# Offset against tilt: an expanded-beam connector from five loss readings

The two halves of an expanded-beam connector face each other across a transparent medium. From five loss readings we infer the mode radius, the refractive index of the medium and the misalignment the connector tolerates. At each **Predict**, answer before reading on.

## Model and data

Both halves carry identical scalar Gaussian modes of equal polarisation and vacuum wavelength $\lambda$, in a uniform medium of index $n$. The field falls to $1/e$ at radius $w$, and both waists lie in the joint plane $z=0$. There the axes are offset by $d$ along $x$. Inside the medium they differ in direction by a small angle $\theta$ in the $xz$ plane. In the paraxial approximation this tilt multiplies the field by $e^{ik\theta x}$, with $k=2\pi n/\lambda$. In formulas, angles are in radians and losses are numbers of decibels.

An alignment stage sets a position $X$ and an angle $\Phi$ with unknown zeros: $d=X-X_0$ and $\theta=\Phi-\Phi_0$. An unknown loss $L_0$, independent of alignment, adds to the mismatch loss.

The readings below were made for this exercise and rounded to 0.01 dB. They refer to $\lambda$ = 1.55 µm, with steps $h$ = 20 µm and $s$ = 8.0 mrad.

| Reading | $X$ | $\Phi$ | Loss (dB) |
|---|---|---|---|
| $L_c$ | 0 | 0 | 0.48 |
| $L_1$ | $-h$ | 0 | 2.99 |
| $L_2$ | $+h$ | 0 | 1.83 |
| $L_3$ | 0 | $-s$ | 2.10 |
| $L_4$ | 0 | $+s$ | 3.18 |

## Step 1: the loss law

**Predict.** Does a wider mode forgive both offset and tilt?

The coupled power fraction is $\eta=|C|^2$, where $C$ is the overlap of the normalised fields:

$$C=\frac{2}{\pi w^2}\iint e^{-[x^2+(x-d)^2+2y^2]/w^2}\,e^{ik\theta x}\,dx\,dy .$$

Write $x^2+(x-d)^2=2(x-d/2)^2+d^2/2$. The Gaussian integrals then give

$$C=e^{-d^2/2w^2}\,e^{-(kw\theta)^2/8}\,e^{ik\theta d/2}.$$

The phase drops out of $\eta$. With $K=10/\ln 10$, the loss $L=L_0-10\log_{10}\eta$ becomes

$$L=L_0+K\left[\frac{d^2}{w^2}+\left(\frac{\pi n w\theta}{\lambda}\right)^2\right].$$

A wider mode lowers the offset loss and raises the tilt loss.

Define the half-tolerances $d_1$ and $\theta_1$ as the offset and the tilt that, each acting alone, add 1 dB:

$$d_1=\frac{w}{\sqrt K},\qquad \theta_1=\frac{\lambda}{\pi n w\sqrt K},\qquad P=d_1\theta_1=\frac{\lambda}{K\pi n}.$$

Their product is 0.230 $\lambda/(\pi n)$, independent of $w$.

## Step 2: invert the readings

**Predict.** Which combinations of readings eliminate $L_0$, $X_0$ and $\Phi_0$?

Each scan is a parabola, so second differences do:

$$A=L_1+L_2-2L_c=K\,\frac{2}{w^2}\,h^2,\qquad B=L_3+L_4-2L_c=K\,\frac{2(\pi n w)^2}{\lambda^2}\,s^2 .$$

The offset scan fixes $w$, and the tilt scan fixes $nw$. The radius cancels in $AB$, so

$$w=\sqrt{2}\,h\sqrt{\frac{K}{A}},\qquad n=\frac{\lambda\sqrt{AB}}{2\pi Khs},\qquad P=\frac{2hs}{\sqrt{AB}}.$$

The data give $A$ = 3.86 and $B$ = 4.32, hence $w$ = 30.0 µm and $n$ = 1.450. The half-tolerances are $d_1$ = 14.4 µm and $\theta_1$ = 5.44 mrad.

First differences locate the optimum:

$$X_0=\frac{h}{2}\,\frac{L_1-L_2}{A},\qquad \Phi_0=\frac{s}{2}\,\frac{L_3-L_4}{B},\qquad L_0=L_c-\frac{A}{2}\left(\frac{X_0}{h}\right)^2-\frac{B}{2}\left(\frac{\Phi_0}{s}\right)^2.$$

Thus $X_0$ = 3.0 µm, $\Phi_0$ = -1.0 mrad and $L_0$ = 0.40 dB.

## Step 3: carry the errors through

Assume independent reading errors of standard deviation $\sigma$ = 0.02 dB, rounding included. Assume also an independent relative scale error of standard deviation $\epsilon$ = 0.5 % on each stage axis, and take $\lambda$ as known.

**Predict.** Are the errors of $A$ and $B$ independent?

They are not, because both contain $-2L_c$. Each has variance $(1+1+4)\sigma^2=6\sigma^2$, and their covariance is $4\sigma^2$. To first order in the errors,

$$\frac{\delta w}{w}=\frac{\delta h}{h}-\frac{1}{2}\frac{\delta A}{A},\qquad \frac{\delta n}{n}=-\frac{\delta P}{P}=\frac{1}{2}\left(\frac{\delta A}{A}+\frac{\delta B}{B}\right)-\frac{\delta h}{h}-\frac{\delta s}{s}.$$

Squaring and averaging gives

$$\left(\frac{\sigma_w}{w}\right)^2=\frac{3}{2}\frac{\sigma^2}{A^2}+\epsilon^2,$$

$$\left(\frac{\sigma_n}{n}\right)^2=\left(\frac{\sigma_P}{P}\right)^2=\sigma^2\left[\frac{3}{2}\left(\frac{1}{A^2}+\frac{1}{B^2}\right)+\frac{2}{AB}\right]+2\epsilon^2 .$$

The term $2/(AB)$ comes from the shared reading. With standard uncertainties, the results are:

- $w$ = 30.00 ± 0.24 µm
- $n$ = 1.450 ± 0.019
- $P$ = 78.4 ± 1.0 µm·mrad

The readings were generated from a model with the assumed values $w$ = 30 µm and $n$ = 1.45. Both are recovered within one standard uncertainty.

## Step 4: use the trade-off

A housing leaves an offset of 10 µm together with a tilt of 5.0 mrad. Each is below its half-tolerance.

**Predict.** Can some choice of $w$ keep the added loss within 1 dB at the same $n$ and $\lambda$?

Since $a^2+b^2\ge 2|ab|$,

$$L-L_0=\left(\frac{d}{d_1}\right)^2+\left(\frac{\theta}{\theta_1}\right)^2\ge\frac{2|d\,\theta|}{P}.$$

Equality holds when the two terms are equal, at $w^2=\lambda|d|/(\pi n|\theta|)$. Here that radius is 26.1 µm, and the least added loss is 1.28 ± 0.02 dB, with the relative uncertainty of $P$. No mode radius meets the 1 dB budget. To meet it, the housing must achieve $|d\,\theta|\le P/2$, which is 39.2 µm·mrad.

The added loss $L-L_0$ and its two terms are plotted against the mode radius for the housing's $d$ = 10 µm and $\theta$ = 5.0 mrad, at fixed $n$ = 1.450 and $\lambda$ = 1.55 µm. The offset term falls as $1/w^2$ while the tilt term rises as $w^2$. Their sum is least where they cross, at $w$ = 26.1 µm, and even there its 1.28 dB lies above the 1 dB budget.

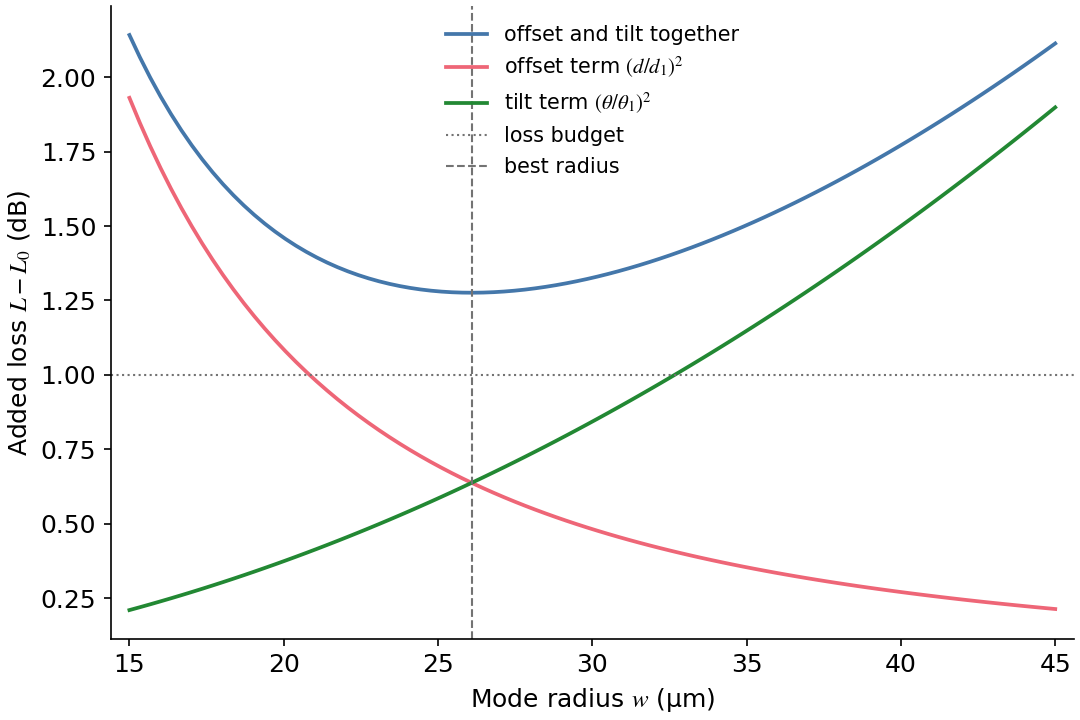

